## Conventions and claim

**Operators.** Set $\hbar=1$. Each site $i$ carries two canonical fermion modes, the spinons $f_{i\uparrow}$ and $f_{i\downarrow}$, with total occupation $n_i$. Define

$$\mathbf S_i=\tfrac12\sum_{\sigma\sigma'}f^\dagger_{i\sigma}\boldsymbol\sigma_{\sigma\sigma'}f_{i\sigma'},\qquad \psi_i=\begin{pmatrix}\psi_{i1}\\ \psi_{i2}\end{pmatrix}=\begin{pmatrix}f_{i\uparrow}\\ f^\dagger_{i\downarrow}\end{pmatrix}.$$

The Pauli matrices are written $\boldsymbol\sigma$ when they act on spin and $\tau^1,\tau^2,\tau^3$ when they act on the doublet $\psi_i$. Physical spin states have $n_i=1$ at every site. The projector onto them is $P=\prod_i n_i(2-n_i)$.

**Lattice.** Take a square lattice of unit spacing with $N=L^2$ sites, $L$ even and at least 4. The sign $\eta_i=(-1)^{x_i+y_i}$ is $+1$ on sublattice A and $-1$ on sublattice B. The fermions are antiperiodic along $x$ and periodic along $y$. The spins, being bilinear in them, are periodic in both directions.

**What an ansatz is.** It is a set of $2\times2$ link matrices, with $U_{ji}=U_{ij}^\dagger$, that defines

$$H[U]=-\tfrac12\sum_{\langle ij\rangle}\left(\psi_i^\dagger U_{ij}\psi_j+\text{h.c.}\right),\tag{1}$$

each bond being counted once. Its spin state is $P|\Omega\rangle$, where $|\Omega\rangle$ is the ground state of $H[U]$. Let $\chi$ and $\Delta$ be positive energies, and write $\chi+i\Delta=\rho e^{i\varphi}$. With $i$ on A, and with upper signs for $x$ bonds and lower signs for $y$ bonds, the two ansätze are

$$U^d_{ij}=\chi\tau^3\pm\Delta\tau^1,\qquad U^F_{ij}=\chi\tau^3\pm i\Delta\,\mathbb 1.\tag{2}$$

**Why the first is called d-wave.** For $i\ne j$, reordering the fermions gives

$$\psi_i^\dagger\tau^3\psi_j+\text{h.c.}=\sum_\sigma f^\dagger_{i\sigma}f_{j\sigma}+\text{h.c.},$$

$$\psi_i^\dagger\tau^1\psi_j+\text{h.c.}=f^\dagger_{i\uparrow}f^\dagger_{j\downarrow}-f^\dagger_{i\downarrow}f^\dagger_{j\uparrow}+\text{h.c.}$$

Thus $U^d$ combines uniform hopping with singlet pairing that changes sign under a quarter turn. With $\psi_{\mathbf r}=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}\psi_{\mathbf k}$ one has $H[U^d]=\sum_{\mathbf k}\psi_{\mathbf k}^\dagger h_{\mathbf k}\psi_{\mathbf k}$, where

$$h_{\mathbf k}=-\tau^3\,\mathrm{Re}\,z_{\mathbf k}-\tau^1\,\mathrm{Im}\,z_{\mathbf k},\qquad z_{\mathbf k}=\chi(\cos k_x+\cos k_y)+i\Delta(\cos k_x-\cos k_y).\tag{3}$$

**Where the factor 4 in the flux comes from.** The matrix $U^F_{ij}$ equals $\mathrm{diag}(t_{ij},-t_{ij}^*)$ with $t_{ij}=\rho e^{\pm i\varphi}$. It produces the hopping $t_{ij}\sum_\sigma f^\dagger_{i\sigma}f_{j\sigma}+\text{h.c.}$ and no pairing. Define the flux as the phase of the product of the $t_{ij}$ counterclockwise round a plaquette, with $t_{ji}=t_{ij}^*$. If the lower left corner is on A, the $x$ bonds run from A to B and the $y$ bonds from B to A, so each of the four contributes $e^{i\varphi}$. On an adjacent plaquette A and B are exchanged. The flux therefore alternates between $\pm\Phi$, with

$$\Phi=4\varphi=4\arctan(\Delta/\chi).$$

**The claim.** The spin $\mathbf S_i$ is invariant under $\psi_i\to W_i\psi_i$ for arbitrary $W_i\in\mathrm{SU}(2)$. The two ansätze (2) project to the same spin state up to a phase, and both have single-particle energies $\pm E_{\mathbf k}$ with

$$E_{\mathbf k}^2=|z_{\mathbf k}|^2=\chi^2(\cos k_x+\cos k_y)^2+\Delta^2(\cos k_x-\cos k_y)^2.\tag{4}$$

The scale of $E_{\mathbf k}$ is set by the prefactor $\tfrac12$ in (1).

**Why the boundary conditions are mixed.** Expression (4) vanishes where $\cos k_x=\cos k_y=0$. The allowed $k_x$ are odd multiples of $\pi/L$, which include $\pi/2$ when $L/2$ is odd. The allowed $k_y$ are even multiples, which include $\pi/2$ when $L/2$ is even. The two cases exclude each other, so $E_{\mathbf k}>0$ at every allowed momentum.

## First derivation: the constraints as generators

**One constraint brings three operators.** Define $T_i^\alpha=\tfrac12\psi_i^\dagger\tau^\alpha\psi_i$ and $T^\pm=T^1\pm iT^2$. Dropping the site index,

$$T^3=\tfrac12(n-1),\qquad T^+=f^\dagger_\uparrow f^\dagger_\downarrow,\qquad T^-=f_\downarrow f_\uparrow.$$

The components of $\psi$ are canonical fermions, so $[\psi^\dagger X\psi,\psi^\dagger Y\psi]=\psi^\dagger[X,Y]\psi$ for any matrices $X$ and $Y$. Hence $[T^1,T^2]=iT^3$ and cyclically, which is the SU(2) algebra. A singly occupied site can neither lose nor gain a pair. The constraint $n=1$ therefore implies $f_\uparrow f_\downarrow=0$ and its adjoint on physical states, and together they read $\mathbf T=0$.

**Why the two algebras commute.** The four states of a site split into two pairs. The singly occupied states form a doublet of $\mathbf S$ and are annihilated by $\mathbf T$. The empty and doubly occupied states form a doublet of $\mathbf T$ and are annihilated by $\mathbf S$. Consequently

$$S_i^\alpha T_i^\beta=T_i^\beta S_i^\alpha=0,\qquad PT_i^\alpha=T_i^\alpha P=0.$$

Operators on different sites commute because each is even in the fermions.

**From generators to rotations.** For arbitrary real vectors $\boldsymbol\lambda_i$ put

$$G=\exp\Big(i\sum_i\boldsymbol\lambda_i\cdot\mathbf T_i\Big),\qquad W_i=\exp\left(\tfrac i2\boldsymbol\lambda_i\cdot\boldsymbol\tau\right).$$

The commutator $[T_i^\alpha,\psi_i]=-\tfrac12\tau^\alpha\psi_i$ exponentiates to $G\psi_iG^\dagger=W_i^\dagger\psi_i$. Expanding $G$ in powers of the generators gives

$$G\,\mathbf S_i\,G^\dagger=\mathbf S_i,\qquad PG=GP=P.\tag{5}$$

The first relation is the local SU(2) invariance of the spin operator.

**Why this is a redundancy.** By the second relation in (5), $G$ acts as the identity on every physical state. It does change the ansatz:

$$GH[U]G^\dagger=H[U'],\qquad U'_{ij}=W_iU_{ij}W_j^\dagger.\tag{6}$$

If $|\Omega\rangle$ is the nondegenerate ground state of $H[U]$, then $G|\Omega\rangle$ is that of $H[U']$, and $PG|\Omega\rangle=P|\Omega\rangle$. The ansätze $U$ and $U'$ are two labels for one spin state.

**The rotation that removes the pairing.** We need to keep $\tau^3$ on each link and to turn $\tau^1$ into $i\mathbb 1$. Rotate the two sublattices in opposite senses:

$$W_i=\exp\left(\tfrac{i\pi}{4}\eta_i\tau^1\right)=\frac{\mathbb 1+i\eta_i\tau^1}{\sqrt2}.\tag{7}$$

For $i$ on A and $j$ on B, both $W_i$ and $W_j^\dagger$ equal $W=(\mathbb 1+i\tau^1)/\sqrt2$. Since $W\tau^3=\tau^3W^\dagger$ and $W^2=i\tau^1$,

$$W\tau^3W=\tau^3,\qquad W\tau^1W=i\mathbb 1,\qquad WU^d_{ij}W=U^F_{ij}.$$

A bond across the antiperiodic boundary carries an extra minus sign in both ansätze, which leaves the last equation intact.

**Spectrum and uniqueness.** Because $\tau^1$ and $\tau^3$ anticommute, (3) gives $h_{\mathbf k}^2=E_{\mathbf k}^2\mathbb 1$. The matrix is traceless, so its eigenvalues are $\pm E_{\mathbf k}$, and (6) carries them over to the flux ansatz. None is zero, so filling the negative levels gives a unique ground state in each case, $|d\rangle$ and $|F\rangle$. Up to a phase $|F\rangle=G|d\rangle$, and therefore $P|F\rangle=P|d\rangle$.

**No other flux would serve.** Under (6), the product $\Lambda$ of link matrices round a plaquette is conjugated by the $W_i$ of its starting corner, so its trace is invariant. For the d-wave links, $U^d_xU^d_y=\rho^2e^{-2i\varphi\tau^2}$. Starting from a lower left corner on A,

$$\Lambda^d=\rho^4e^{-4i\varphi\tau^2},\qquad \Lambda^F=\rho^4e^{i\Phi\tau^3}.$$

Equal traces require $\cos\Phi=\cos4\varphi$, which fixes $\Phi$ up to sign and multiples of $2\pi$. The sign is itself a gauge choice, since $\eta_i\to-\eta_i$ in (7) produces the reversed flux pattern from the same $|d\rangle$. At $\Delta=\chi$ the flux is $\pi$.

## Second derivation: the amplitudes as determinants

**Count $\psi$ particles instead of spinons.** The vacuum of $\psi_{i1}$ and $\psi_{i2}$ is the state $|\!\Downarrow\rangle$ with every spin down. In these variables

$$S_i^+=\psi_{i1}^\dagger\psi_{i2}^\dagger,\qquad S_i^z=\tfrac12(\psi_i^\dagger\psi_i-1).$$

A down spin is a site with no $\psi$ particle, and an up spin is a site with two. The projector removes every configuration in which some site holds one.

**Why the group is SU(2) and not U(2).** Substitute $\psi\to W\psi$ with $W$ unitary. The number $\psi^\dagger\psi$ is unchanged, and anticommutation gives $\psi_1^\dagger\psi_2^\dagger\to(\det W)^*\,\psi_1^\dagger\psi_2^\dagger$. All three spin components are thus invariant when $\det W=1$. Any other value of $\det W$ rotates the spin about $z$.

**Projection selects rows.** The Hamiltonian (1) conserves the number of $\psi$ particles, which is $N+2S^z_{\rm tot}$. A ground state with $N$ filled orbitals $u_m(\mathbf r,s)$, $s=1,2$, is a Slater determinant with $S^z_{\rm tot}=0$. Label a spin configuration by the set $R$ of the positions $\mathbf r_a$ of its $M=N/2$ up spins, and put $|R\rangle=\prod_aS^+_{\mathbf r_a}|\!\Downarrow\rangle$. The factors commute, so their order is immaterial. The projected amplitude is the $N\times N$ determinant

$$\Psi(R)=\langle R|\Omega\rangle=\det\left[u_m(\mathbf r_a,s)\right],\tag{8}$$

with columns $m$ and rows $(a,s)$. Each up spin supplies two rows.

Replacing $U_{ij}$ by $W_iU_{ij}W_j^\dagger$ replaces each orbital $u_m(\mathbf r)$ by $W_{\mathbf r}u_m(\mathbf r)$. This mixes the two rows of each site and multiplies (8) by $\prod_a\det W_{\mathbf r_a}=1$. The redundancy thus holds amplitude by amplitude. The equivalence of the two states now follows by evaluating (8) for each separately.

**The d-wave orbitals come in pairs.** Write $z_{\mathbf k}=E_{\mathbf k}e^{i\theta_{\mathbf k}}$. The matrix (3) has eigenvalues $\pm E_{\mathbf k}$, and its lower eigenvector is $(\cos\tfrac12\theta_{\mathbf k},\,\sin\tfrac12\theta_{\mathbf k})$. For $\mathbf Q=(\pi,\pi)$ we have $z_{\mathbf k+\mathbf Q}=-z_{\mathbf k}$ and $e^{i\mathbf Q\cdot\mathbf r}=\eta_{\mathbf r}$. Choose a set $K$ of $M$ momenta, one from each pair $\{\mathbf k,\mathbf k+\mathbf Q\}$, and take $\theta_{\mathbf k+\mathbf Q}=\theta_{\mathbf k}+\pi$ for $\mathbf k\in K$. The two rows of site $a$ meet the two columns of a pair in a block equal to $N^{-1/2}e^{i\mathbf k\cdot\mathbf r_a}$ times

$$\begin{pmatrix}\cos\frac{\theta_{\mathbf k}}2&-\eta_a\sin\frac{\theta_{\mathbf k}}2\\ \sin\frac{\theta_{\mathbf k}}2&\eta_a\cos\frac{\theta_{\mathbf k}}2\end{pmatrix}=\begin{pmatrix}1&0\\0&\eta_a\end{pmatrix}\exp\left(-\tfrac i2\eta_a\theta_{\mathbf k}\tau^2\right).$$

**Why the determinant factorises.** The diagonal matrix does not depend on $\mathbf k$ and comes out of the rows as a factor $\eta_a$. Every remaining block is a function of $\tau^2$, so one constant similarity transformation diagonalises all of them, with eigenvalues $e^{\pm i\eta_a\theta_{\mathbf k}/2}$. Sorting rows and columns by the same permutation leaves the determinant unchanged and makes the matrix block diagonal:

$$\Psi_d(R)=N^{-M}\Big(\prod_a\eta_a\Big)D_+D_-,\qquad D_\pm=\det\left[e^{i\mathbf k\cdot\mathbf r_a\pm i\eta_a\theta_{\mathbf k}/2}\right].\tag{9}$$

Here $D_\pm$ are $M\times M$ determinants with rows $a$ and columns $\mathbf k\in K$.

**The flux state, solved separately.** Since $U^F$ is diagonal, $\psi_1$ and $\psi_2$ decouple, with hopping amplitudes $t_{ij}$ and $-t_{ij}^*$. Take a plane wave with separate amplitudes on A and B. The sum over the four neighbours of an A site gives $(\chi+i\Delta)\cos k_x+(\chi-i\Delta)\cos k_y=z_{\mathbf k}$. In the sublattice basis the two species therefore have the Hamiltonians

$$-\begin{pmatrix}0&z_{\mathbf k}\\ z_{\mathbf k}^*&0\end{pmatrix},\qquad \begin{pmatrix}0&z_{\mathbf k}^*\\ z_{\mathbf k}&0\end{pmatrix}.$$

Both have eigenvalues $\pm|z_{\mathbf k}|$, which proves (4) for the flux state. Their lower orbitals, for $\mathbf k\in K$, are

$$N^{-1/2}e^{i\mathbf k\cdot\mathbf r+i\eta_{\mathbf r}\theta_{\mathbf k}/2}\quad(s=1),\qquad N^{-1/2}\eta_{\mathbf r}\,e^{i\mathbf k\cdot\mathbf r-i\eta_{\mathbf r}\theta_{\mathbf k}/2}\quad(s=2).$$

Sorted by species, the matrix in (8) is already block diagonal. The first block gives $N^{-M/2}D_+$ and the second gives $N^{-M/2}(\prod_a\eta_a)D_-$. Their product is (9), so $\Psi_F(R)=\Psi_d(R)$ for every $R$.

**The projection does not vanish.** Since $z_{-\mathbf k}=z_{\mathbf k}$, complex conjugation turns $D_+$ into $D_-$ built on the set $-K$. That set also contains one momentum of each pair. Replacing $\mathbf k$ by $\mathbf k+\mathbf Q$ multiplies a column by $\pm i$, the same in every row. Hence $D_-$ equals $D_+^*$ times a phase independent of $R$, and

$$\Psi(R)\propto\Big(\prod_a\eta_a\Big)|D_+(R)|^2.\tag{10}$$

The $M$ orbitals of the first species are linearly independent, so at least one minor $D_+(R)$ is nonzero. The common projected state can therefore be normalised.

## The same steps on a Heisenberg chain

**Nearest-neighbour pairing leaves the projected Fermi sea unchanged.** Take a model ring with an even number $N$ of spins, $H_J=J\sum_r\mathbf S_r\cdot\mathbf S_{r+1}$, $J>0$ and $\eta_r=(-1)^r$. Let the fermions be periodic for odd $N/2$ and antiperiodic for even $N/2$, which excludes $k=\pm\pi/2$. Dropping the $y$ bonds from $U^d$ leaves a BCS ansatz with $z_k=(\chi+i\Delta)\cos k$.

By the first route, the uniform rotation $W=e^{i\varphi\tau^2/2}$ turns $\chi\tau^3+\Delta\tau^1$ into $\rho\tau^3$, whose ground state is the half-filled Fermi sea. By the second, $\theta_k=\varphi$ throughout $K=\{|k|<\pi/2\}$, so this phase drops out of $|D_+|$. What remains is a Vandermonde determinant in the variables $e^{2\pi ir_a/N}$, and (10) becomes

$$\Psi(R)\propto\Big(\prod_a\eta_a\Big)\prod_{a<b}\sin^2\frac{\pi(r_a-r_b)}N,$$

whatever the value of $\Delta/\chi$.

**Pairing that does change the state.** Add third-neighbour pairing, so that $z_k=\chi\cos k+i(\Delta\cos k+\Delta_3\cos3k)$. This is even in $k$ and changes sign under $k\to k+\pi$, so (10) still holds. For $N=6$ we have $K=\{0,\pm\pi/3\}$. After a phase is removed from each row, $|D_+|$ depends on the single angle

$$\delta=\theta_0-\theta_{\pi/3}=\arctan\frac{\Delta+\Delta_3}{\chi}-\arctan\frac{\Delta-2\Delta_3}{\chi}.$$

Expansion along the $k=0$ column gives $|D_+|=2\left|\sum e^{i\eta_a\delta/2}\sin[\pi(r_c-r_b)/3]\right|$, summed over the cyclic orders $(a,b,c)$ of the three up spins. Under translations and reflections the configurations fall into three classes:

| Class $\nu$ | Representative $R$ | Number $m_\nu$ | $w_\nu=\lvert D_+\rvert^2/3$ |
|---|---|---|---|
| 1 | 0, 2, 4 | 2 | $9$ |
| 2 | 0, 1, 3 | 12 | $2(1+\cos\delta)$ |
| 3 | 0, 1, 2 | 6 | $5-4\cos\delta$ |

**What the change gains.** A parallel bond contributes $J/4$ to the diagonal of $H_J$. An antiparallel bond contributes $-J/4$ and an exchange of amplitude $J/2$, which reverses the sign $\prod_a\eta_a$. Counting the bonds in each class shows that $H_J$ acts on the vector $w$ as $JC$, with

$$C=\begin{pmatrix}-\frac32&-3&0\\-\frac12&-\frac32&-\frac12\\0&-1&\frac12\end{pmatrix},\qquad \langle H_J\rangle=J\,\frac{\sum_\nu m_\nu w_\nu(Cw)_\nu}{\sum_\nu m_\nu w_\nu^2}.$$

The projected Fermi sea has $\delta=0$ and $w=(9,4,1)$, and its energy per site is −0.4667 $J$. At $\cos\delta=(3\sqrt{13}-7)/4$, the vector $w$ is an eigenvector of $C$ with eigenvalue $-(2+\sqrt{13})/2$, and the energy per site is lower, −0.4671 $J$. For $\Delta=0$ this point lies at $\Delta_3/\chi=$ 0.102.

There all $w_\nu$ are positive, while the exchange elements in the signed basis are negative and connect all configurations. By the Perron–Frobenius theorem this projected BCS state is the lowest state with $S^z_{\rm tot}=0$. That sector contains a member of every spin multiplet, so it is the ground state of the six-site ring.

How does the energy change as third-neighbour pairing is switched on? The figure shows the energy per site of the six-site ring against $\Delta_3/\chi$ for $\Delta=0$ and $\Delta=\chi/2$: both curves start from the Fermi-sea value −0.4667 $J$, because nearest-neighbour pairing alone leaves the projected state unchanged. Since the state depends only on $\delta$, both touch the exact ground-state energy −0.4671 $J$ before rising again, and $\Delta$ moves the minimum without changing its depth.

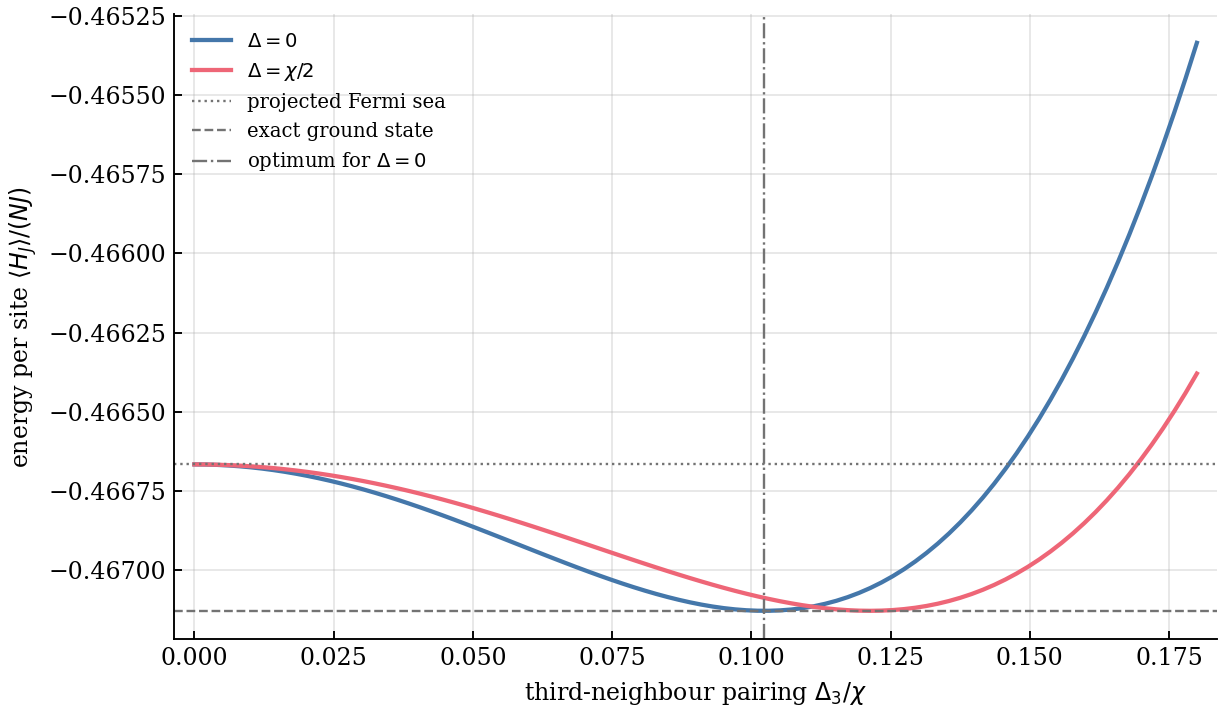

## What each route assumes

**Both routes.** They take $n_i=1$ at every site, a division into sublattices A and B that is compatible with the boundaries, and the same fermion boundary conditions for both ansätze. They need a spectrum without zero modes, so that each ansatz defines one ground state. The parameters $\chi$ and $\Delta$ are free. No spin Hamiltonian or self-consistency condition enters the equivalence, and the two normalised projected states agree in the expectation value of every spin operator.

**The first route.** Relations (5) rest on the algebra of a single site, so they hold on any lattice and for any fermion state. The rotation (7) removes the pairing from any links that join A to B and have the form $\chi_{ij}\tau^3+\Delta_{ij}\tau^1$ with real coefficients, which may vary from bond to bond. Translation invariance enters through the dispersion (4) and the proof that the ground state is unique.

The route also assumes that (1) has no on-site term. Under (7), $W_i\tau^3W_i^\dagger=\eta_i\tau^2$, so a chemical potential would turn into staggered on-site pairing. Single occupancy is needed because $G$ mixes empty with doubly occupied sites: a projector that admitted empty sites would not obey $PG=P$.

**The second route.** Its proof of the redundancy assumes a Slater determinant of $\psi$ particles with $S^z_{\rm tot}=0$. The factorisation (9) uses translation invariance, a Bloch matrix made of $\tau^1$ and $\tau^3$, and $z_{\mathbf k+\mathbf Q}=-z_{\mathbf k}\neq0$. The form (10) uses $z_{-\mathbf k}=z_{\mathbf k}$ in addition. This route needs neither the generators $\mathbf T_i$ nor the rotation (7), and it yields the amplitudes themselves, their signs and the proof that the projected state is nonzero.